The flat green line in (b) doesn't mean that every point on it is a solution. It says only that the two fronts' errors cancel.

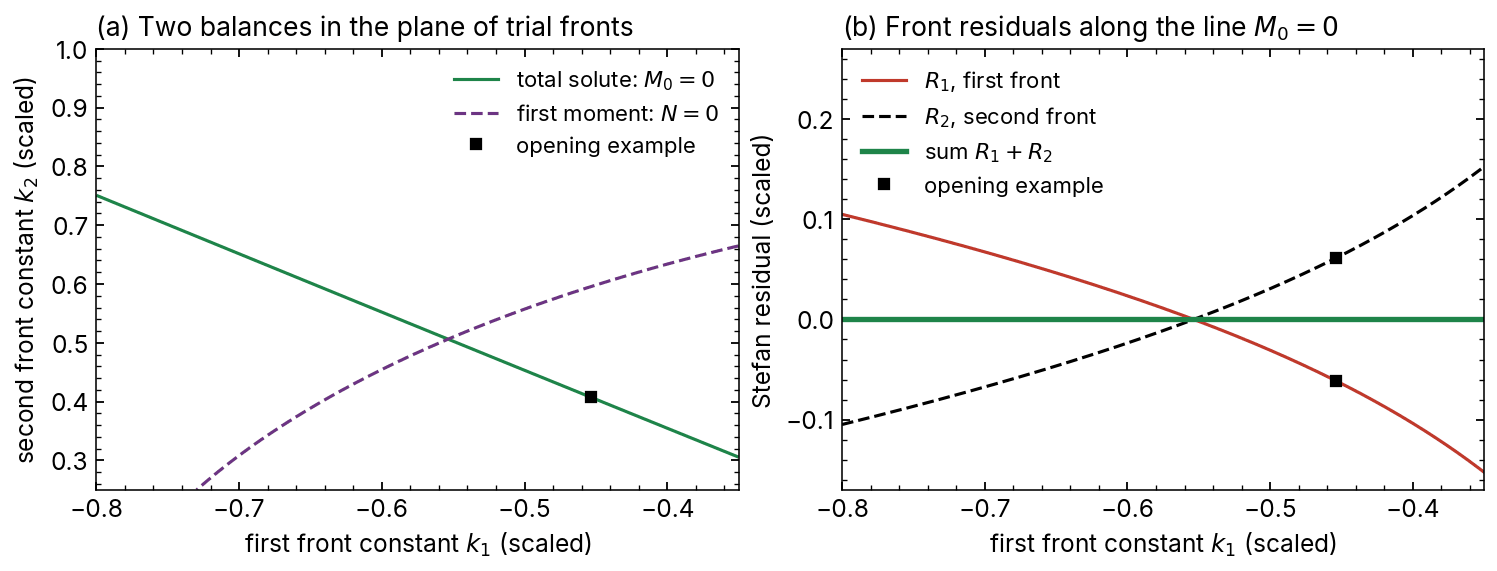

This is a model diffusion couple with constant diffusivities, in which a middle phase grows between fronts at $x_i=k_i\sqrt t$. The residual $R_i$ is the solute that front $i$ needs in order to move as assumed, minus the solute that diffusion delivers. Both must vanish.

Look at the black squares in (b): $R_1\approx-0.06$, $R_2\approx+0.06$. Solute disappears at the first front and is created at the second, so the total is perfect and the physics is wrong. The cost shows in (a): the layer thickness $k_2-k_1$ is about $0.41+0.45=0.86$ at the square, but $0.51+0.55=1.06$ where the lines cross. Your "conserving" layer is nearly a fifth too thin.

Don't switch your trust to the purple line, though. It marks $k_1R_1+k_2R_2=0$. Since $k_1<0<k_2$ here, any errors left on it have the *same* sign, whereas on the green line they have *opposite* signs. Only zero errors satisfy both, which is why the crossing in (a) and the crossing in (b) share the same $k_1\approx-0.55$.